\section*{Appendix: Defocus and spherical aberration from a uniform index error of the immersion layer}

\subsection*{Premises and conventions}

A uniform change of the refractive index between the projection lens and the wafer adds to each plane wave a phase that depends on its direction. Part of this phase is equivalent to a displacement of the wafer, and the rest is spherical aberration. Both parts follow from five premises.

\begin{enumerate}
\item The light is monochromatic, with vacuum wavelength $\lambda$, wavenumber $k_0=2\pi/\lambda$ and time factor $e^{-i\omega t}$. It is described by a scalar field $U$ that obeys the Helmholtz equation.
\item The last lens surface is the plane $z=0$, and the $z$ axis points toward the wafer, whose surface lies nominally at $z=d$. The gap holds a homogeneous, isotropic, lossless fluid of nominal index $n$.
\item The nominal system has numerical aperture $\mathrm{NA}$ and forms an aberration-free image at $z=d$. The field is evaluated in the fluid at the wafer plane, and reflected waves are left out.
\item The fluid index changes to $n+\delta n$ throughout the gap, with $n-|\delta n|>\mathrm{NA}$. The illumination, the mask, the lens and the amplitude transmission of the lens--fluid boundary keep their nominal values.
\item A refocus is a displacement $\Delta z$ of the wafer along $z$, with the fluid filling the new gap $d+\Delta z$. A positive $\Delta z$ widens the gap.
\end{enumerate}

A plane wave is labelled by its transverse wave vector $k_0\mathbf{s}$. With $\theta$ its angle to the axis in the nominal fluid, we write
\begin{equation}
s=|\mathbf{s}|=n\sin\theta,\qquad
\mu=\cos\theta=\sqrt{1-s^2/n^2},\qquad 0\le s\le \mathrm{NA}.
\label{eq:pupil}
\end{equation}
The transverse wave vector is conserved at a plane boundary. The pupil coordinate $s$ of each wave is therefore fixed on the lens side, and neither $s$ nor the pupil radius $\mathrm{NA}$ changes with the fluid index. The wavefront error $W$ is a length, counted positive when the optical path is longer than the nominal one.

\subsection*{Wavefront error of the layer}

In a medium of index $\nu$, the Helmholtz equation $\nabla^2U+k_0^2\nu^2U=0$ gives a wave travelling toward the wafer the axial wavenumber $k_0\,g(\nu,s)$, where
\begin{equation}
g(\nu,s)=\sqrt{\nu^2-s^2}.
\label{eq:g}
\end{equation}
By premise 4, $g$ is real and positive over the whole pupil for the nominal and for the perturbed index.

Consider the image of an axial object point. By premise 3, all its plane waves arrive in phase at the axial point of the plane $z=d$. Their amplitudes at $z=0$ are thus $P(\mathbf{s})\exp[-ik_0d\,g(n,s)]$, with $P$ real and non-negative, and by premise 4 these amplitudes are the same after the index has changed. Propagation through the perturbed gap multiplies each by $\exp[ik_0(d+\Delta z)\,g(n+\delta n,s)]$. The field at the transverse position $\mathbf{r}$ on the wafer is then
\begin{equation}
U(\mathbf{r})=\int_{s\le \mathrm{NA}}P(\mathbf{s})\,
e^{ik_0W(s)}\,e^{ik_0\mathbf{s}\cdot\mathbf{r}}\,d^2s ,
\label{eq:field}
\end{equation}
with
\begin{equation}
W(s)=(d+\Delta z)\sqrt{(n+\delta n)^2-s^2}-d\sqrt{n^2-s^2}.
\label{eq:full}
\end{equation}
The factor $e^{ik_0W}$ does not depend on the amplitude that it multiplies, so the same pupil aberration applies to any mask pattern and any field point. Since it is independent of the azimuth of $\mathbf{s}$, it contains no tilt, coma or astigmatism.

To expand Eq.~\eqref{eq:full} in the index error we need the derivatives
\begin{equation}
\frac{\partial g}{\partial\nu}=\frac{\nu}{\sqrt{\nu^2-s^2}},\qquad
\frac{\partial^2 g}{\partial\nu^2}=-\frac{s^2}{(\nu^2-s^2)^{3/2}}.
\label{eq:derivs}
\end{equation}
We write $W=d\,[g(n+\delta n,s)-g(n,s)]+\Delta z\,g(n+\delta n,s)$ and apply Taylor's theorem to each term:
\begin{equation}
W(s)=\frac{d\,\delta n}{\sqrt{1-s^2/n^2}}+\Delta z\sqrt{n^2-s^2}+R(s).
\label{eq:linear}
\end{equation}
The remainder $R$ is the sum of $\tfrac12 d\,\delta n^2\,\partial^2g/\partial\nu^2$ and $\Delta z\,\delta n\,\partial g/\partial\nu$, each derivative being taken at some index between $n$ and $n+\delta n$. Both derivatives in Eq.~\eqref{eq:derivs} grow in magnitude as $s$ rises or $\nu$ falls. With $n_-=n-|\delta n|$ it follows that, over the whole pupil,
\begin{equation}
|R|\le R_{\max}=\frac{d\,(\mathrm{NA}\,\delta n)^2}{2(n_-^2-\mathrm{NA}^2)^{3/2}}
+\frac{|\Delta z\,\delta n|\,n_-}{(n_-^2-\mathrm{NA}^2)^{1/2}}.
\label{eq:bound}
\end{equation}
For a refocus proportional to $\delta n$, this bound is of second order in $\delta n$. From here on we work to first order and drop $R$; no expansion in the aperture has been made.

With the wafer left in place, Eq.~\eqref{eq:linear} gives the aberration caused by the index error:
\begin{equation}
W_{\mathrm{index}}(s)=\frac{d\,\delta n}{\sqrt{1-s^2/n^2}}=\frac{d\,\delta n}{\cos\theta}.
\label{eq:index}
\end{equation}
This is the index error multiplied by the length $d/\cos\theta$ of the nominal ray in the fluid. The second term of Eq.~\eqref{eq:linear}, $n\,\Delta z\cos\theta$, is the defocus function of the fluid. For $\delta n\ne0$ we introduce the axial path error $A$ and the scaled refocus $\beta$,
\begin{equation}
A=d\,\delta n,\qquad \beta=\frac{n\,\Delta z}{d\,\delta n},
\label{eq:scales}
\end{equation}
in terms of which
\begin{equation}
W=A\left(\frac{1}{\mu}+\beta\mu\right).
\label{eq:scaled}
\end{equation}

\subsection*{Paraxial refocus and residual spherical aberration}

Let $u=s^2/n^2$, so that $\mu=\sqrt{1-u}$. Since $u<1$ on the pupil, the binomial series converge:
\begin{align}
\frac{1}{\mu}&=\sum_{j=0}^{\infty}b_ju^j
=1+\frac{u}{2}+\frac{3u^2}{8}+\frac{5u^3}{16}+\cdots,
\label{eq:sec}\\
\mu&=-\sum_{j=0}^{\infty}\frac{b_j}{2j-1}\,u^j
=1-\frac{u}{2}-\frac{u^2}{8}-\frac{u^3}{16}-\cdots,
\label{eq:cos}
\end{align}
where $b_j=4^{-j}\binom{2j}{j}$. Substitution in Eq.~\eqref{eq:scaled} gives
\begin{equation}
W=A\left[(1+\beta)+\frac{1-\beta}{2}\,\frac{s^2}{n^2}
+\frac{3-\beta}{8}\,\frac{s^4}{n^4}+\cdots\right].
\label{eq:series}
\end{equation}
The constant term, the piston, multiplies the field of Eq.~\eqref{eq:field} by a common phase factor and leaves the intensity unchanged. The quadratic term vanishes for $\beta=1$, that is, for the paraxial refocus
\begin{equation}
\Delta z_{\mathrm{p}}=\frac{d\,\delta n}{n}.
\label{eq:paraxial}
\end{equation}
A rise of the index thus moves the paraxial focus away from the lens, and a fall moves it toward the lens. The same displacement follows directly from Eq.~\eqref{eq:full}, whose $s^2$ coefficient is $\tfrac12[d/n-(d+\Delta z)/(n+\delta n)]$: the refocus restores the ratio of gap to index.

At $\beta=1$ the piston is twice $A$. Subtracting it from Eq.~\eqref{eq:scaled} leaves the residual in closed form,
\begin{equation}
W_{\mathrm{res}}=A\left(\frac1\mu+\mu-2\right)
=d\,\delta n\,\frac{(1-\cos\theta)^2}{\cos\theta}.
\label{eq:residual}
\end{equation}
Its expansion is the sum of Eqs.~\eqref{eq:sec} and \eqref{eq:cos} without the constant:
\begin{equation}
W_{\mathrm{res}}=A\sum_{j=2}^{\infty}\frac{2j-2}{2j-1}\,b_ju^j
=d\,\delta n\left(\frac{s^4}{4n^4}+\frac{s^6}{4n^6}+\frac{15\,s^8}{64\,n^8}+\cdots\right).
\label{eq:resseries}
\end{equation}
The lowest order is primary spherical aberration,
\begin{equation}
W_4(s)=\frac{d\,\delta n\,s^4}{4n^4}.
\label{eq:quartic}
\end{equation}
Its coefficient $1/4$ is made up of $3/8$ from the index error and $-1/8$ from the wafer displacement, whose defocus function has a quartic term of its own.

All coefficients in Eq.~\eqref{eq:resseries} are positive, so $|W_4|$ is a lower bound on $|W_{\mathrm{res}}|$. Because $u=(1-\mu)(1+\mu)$, the ratio of the two is
\begin{equation}
\frac{W_{\mathrm{res}}}{W_4}=\frac{4}{\mu(1+\mu)^2}.
\label{eq:ratio}
\end{equation}
It tends to 1 on the axis and increases monotonically toward the edge of the pupil.

\subsection*{Focus of a pupil zone}

Ray optics gives an independent check of the sign and size of the refocus. A ray with coordinate $s$, aimed at the nominal focus, leaves the lens at the distance $h=d\tan\theta=d\,s/g(n,s)$ from the axis. In the perturbed fluid, Snell's law gives it the slope $s/g(n+\delta n,s)$, so it meets the axis at $z=d\,g(n+\delta n,s)/g(n,s)$. To first order in $\delta n$, by Eq.~\eqref{eq:derivs}, the crossing point moves by
\begin{equation}
\delta z(s)=\frac{d\,n\,\delta n}{n^2-s^2}=\frac{\Delta z_{\mathrm{p}}}{\cos^2\theta}.
\label{eq:zone}
\end{equation}
For $s\to0$ this reproduces Eq.~\eqref{eq:paraxial}. The wave description agrees: Eq.~\eqref{eq:scaled} is stationary in $\mu$ where $\beta=1/\mu^2$, which is Eq.~\eqref{eq:zone} in scaled form. Since this condition differs from zone to zone, no single wafer position makes $W$ constant over the pupil.

\subsection*{Refocus of least wavefront variance}

We now choose $\beta$ to minimise the variance of $W$, giving equal weight to equal areas of the pupil. Define
\begin{equation}
\eta=\frac{\mathrm{NA}}{n},\qquad a=\sqrt{1-\eta^2},
\label{eq:edge}
\end{equation}
so that $a$ is the value of $\mu$ at the pupil edge. From $\mu\,d\mu=-s\,ds/n^2$ and $\mathrm{NA}^2=n^2(1-a^2)$, the pupil average of a function $f$ is
\begin{equation}
\langle f\rangle=\frac{2}{\mathrm{NA}^2}\int_0^{\mathrm{NA}}f\,s\,ds
=\frac{2}{1-a^2}\int_a^1 f\,\mu\,d\mu .
\label{eq:average}
\end{equation}
The four moments required are elementary integrals:
\begin{equation}
\begin{aligned}
\langle\mu^{-1}\rangle&=\frac{2}{1+a}, &
\langle\mu^{-2}\rangle&=\frac{2\ln(1/a)}{1-a^2},\\
\langle\mu\rangle&=\frac{2(1+a+a^2)}{3(1+a)},\qquad &
\langle\mu^{2}\rangle&=\frac{1+a^2}{2}.
\end{aligned}
\label{eq:moments}
\end{equation}
They give the variance $V_0$ of $1/\mu$, the variance $V_1$ of $\mu$ and the covariance $C$ of the two:
\begin{align}
V_0&=\langle\mu^{-2}\rangle-\langle\mu^{-1}\rangle^2
=\frac{2\ln(1/a)}{1-a^2}-\frac{4}{(1+a)^2},
\label{eq:V0}\\
V_1&=\langle\mu^{2}\rangle-\langle\mu\rangle^2
=\frac{(1-a)^2(1+4a+a^2)}{18(1+a)^2},
\label{eq:V1}\\
C&=1-\langle\mu^{-1}\rangle\langle\mu\rangle
=-\frac{(1-a)^2}{3(1+a)^2}.
\label{eq:C}
\end{align}
By Eq.~\eqref{eq:scaled}, the root-mean-square (rms) error with the piston removed obeys
\begin{equation}
W_{\mathrm{rms}}^2=\langle W^2\rangle-\langle W\rangle^2
=A^2\left(V_0+2\beta C+\beta^2V_1\right).
\label{eq:variance}
\end{equation}
Since $V_1>0$, this quadratic has its minimum at $\beta_*=-C/V_1$. The refocus of least variance is therefore
\begin{equation}
\beta_*=\frac{6}{1+4a+a^2},\qquad \Delta z_*=\beta_*\,\frac{d\,\delta n}{n}.
\label{eq:best}
\end{equation}
For $0<a<1$ we have $6a^2<1+4a+a^2<6$, and hence $1<\beta_*<1/a^2$. This plane thus lies between the paraxial focus and the focus of the marginal rays. The variance that remains there is $A^2(V_0-C^2/V_1)$, or
\begin{equation}
W_{\mathrm{rms},*}^2=(d\,\delta n)^2\left[\frac{2\ln(1/a)}{1-a^2}-\frac{4}{(1+a)^2}
-\frac{2(1-a)^2}{(1+a)^2(1+4a+a^2)}\right].
\label{eq:minimum}
\end{equation}

The small-aperture limit can be obtained from Eq.~\eqref{eq:quartic}. With $\rho=s/\mathrm{NA}$ we have $W_4=A\eta^4\rho^4/4$, and
\begin{equation}
\rho^4=\tfrac16\left(6\rho^4-6\rho^2+1\right)+\rho^2-\tfrac16 .
\label{eq:zernike}
\end{equation}
The bracket is the Zernike polynomial of primary spherical aberration; it is orthogonal to $1$ and to $\rho^2$ on the pupil and has mean square $1/5$. By Eq.~\eqref{eq:series}, the term in $\rho^2$ is cancelled by the further refocus $\beta-1=\eta^2/2$, which alters the quartic term at order $\eta^6$. The Zernike coefficient left at leading order is $A\eta^4/24$, so that
\begin{equation}
\beta_*\simeq1+\frac{\eta^2}{2},\qquad
W_{\mathrm{rms},*}\simeq\frac{|d\,\delta n|\,\eta^4}{24\sqrt5}\qquad(\eta\to0),
\label{eq:small}
\end{equation}
in agreement with the limits of Eqs.~\eqref{eq:best} and \eqref{eq:minimum}.

The variance also bounds the loss of intensity at the image point. For constant $P$, Eq.~\eqref{eq:field} gives the ratio of the intensity at $\mathbf{r}=0$ to its nominal value, the Strehl ratio, as $S=|\langle e^{ik_0W}\rangle|^2$. This equals the average of $\cos[k_0(W-W')]$ over two independent pupil points with errors $W$ and $W'$. The average of $(W-W')^2$ is twice $W_{\mathrm{rms}}^2$, and $\cos x\ge1-x^2/2$, so
\begin{equation}
1-S\le(k_0W_{\mathrm{rms}})^2 ,
\label{eq:strehl}
\end{equation}
with equality at second order in $k_0A$.

\subsection*{Numerical illustration}

Take $\lambda=193$~nm, a gap $d=1$~mm, $\mathrm{NA}=1.35$ and a uniform temperature rise $\delta T=10$~mK. Water is represented by a model fluid with an assumed index $n=1.44$ and an assumed constant temperature coefficient $\partial n/\partial T=-1.0 \times 10^{-4}$~K$^{-1}$; the results below are those of this model. The index error and the axial path error are
\begin{equation}
\delta n=\frac{\partial n}{\partial T}\,\delta T=-1.0 \times 10^{-6},\qquad
A=-1~\mathrm{nm}.
\label{eq:numbers}
\end{equation}
The pupil edge has $\eta=0.9375$ and $a=0.348$.

Because $\delta n$ is negative, every zone focuses closer to the lens. The paraxial focus moves by $\Delta z_{\mathrm{p}}=-0.694$~nm and, by Eq.~\eqref{eq:zone}, the marginal focus by $-5.73$~nm. After the paraxial refocus, the quartic term of Eq.~\eqref{eq:quartic} is $-0.193$~nm at the pupil edge. The residual of Eq.~\eqref{eq:residual}, which contains all orders in the aperture, is $-1.22$~nm there, larger in magnitude by the factor $6.33$ of Eq.~\eqref{eq:ratio}.

Table~\ref{tab:focus} compares three wafer positions. Its edge-to-centre difference follows from Eq.~\eqref{eq:scaled} as $W(\mathrm{NA})-W(0)=A(1-a)(1/a-\beta)$, and its last two columns follow from Eqs.~\eqref{eq:variance} and \eqref{eq:strehl}.

The wavefront error is steepest at the pupil edge for all three positions, as the figure shows by plotting $W(s)-W(0)$ out to $\mathrm{NA}=1.35$ for $n=1.44$ and $A=-1$~nm. The paraxial refocus flattens the centre of the pupil but leaves $-1.22$~nm at the edge, where the quartic term $W_4$ accounts for only $-0.193$~nm. The refocus of least variance, $\beta_*=2.39$, bends the inner zones the opposite way and keeps the whole pupil within $0.317$~nm of the axial value.

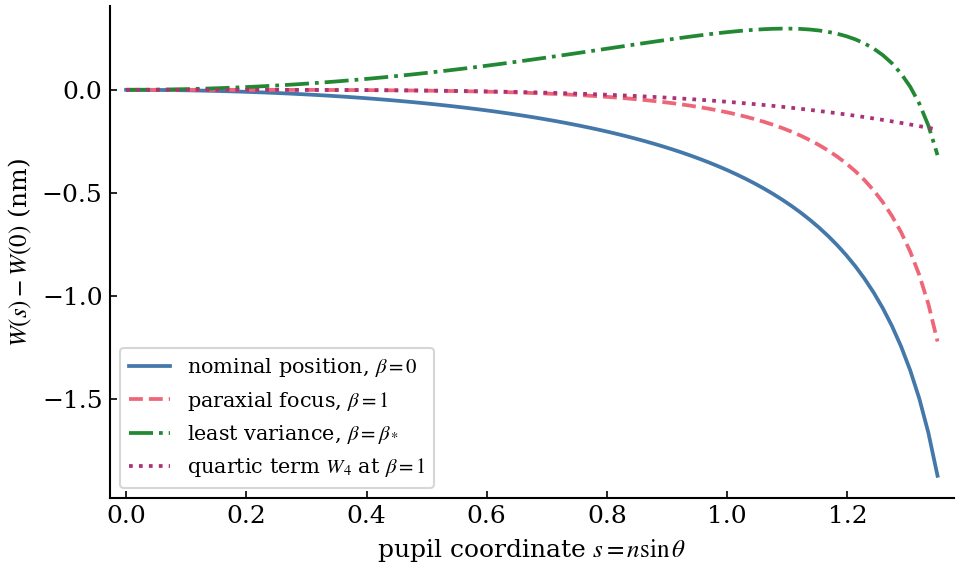

\begin{table}[ht]
\centering
\caption{Wavefront error of the model fluid at three wafer positions.}
\label{tab:focus}
\begin{tabular}{lccccc}
\hline
Position & $\beta$ & $\Delta z$ (nm) & $W(\mathrm{NA})-W(0)$ (nm) & $W_{\mathrm{rms}}$ (nm) & Bound on $1-S$\\
\hline
Nominal & $0$ & $0$ & $-1.87$ & $0.448$ & $2.13 \times 10^{-4}$\\
Paraxial focus & $1$ & $-0.694$ & $-1.22$ & $0.278$ & $8.20 \times 10^{-5}$\\
Least variance & $2.39$ & $-1.66$ & $-0.317$ & $0.120$ & $1.54 \times 10^{-5}$\\
\hline
\end{tabular}
\end{table}

For the largest of these displacements, Eq.~\eqref{eq:bound} gives $R_{\max}=1.2 \times 10^{-5}$~nm, less than a thousandth of the smallest rms value in the table. The first order in $\delta n$ therefore suffices here, whereas the lowest order in the aperture does not: Eq.~\eqref{eq:small} would give an rms residual of $0.0144$~nm, smaller than that of Eq.~\eqref{eq:minimum} by a factor of $8.4$. Moving the wafer $1.66$~nm toward the lens removes $92.8$\% of the wavefront variance caused by the temperature error and leaves $0.120$~nm rms of spherical aberration, which no wafer displacement can reduce further.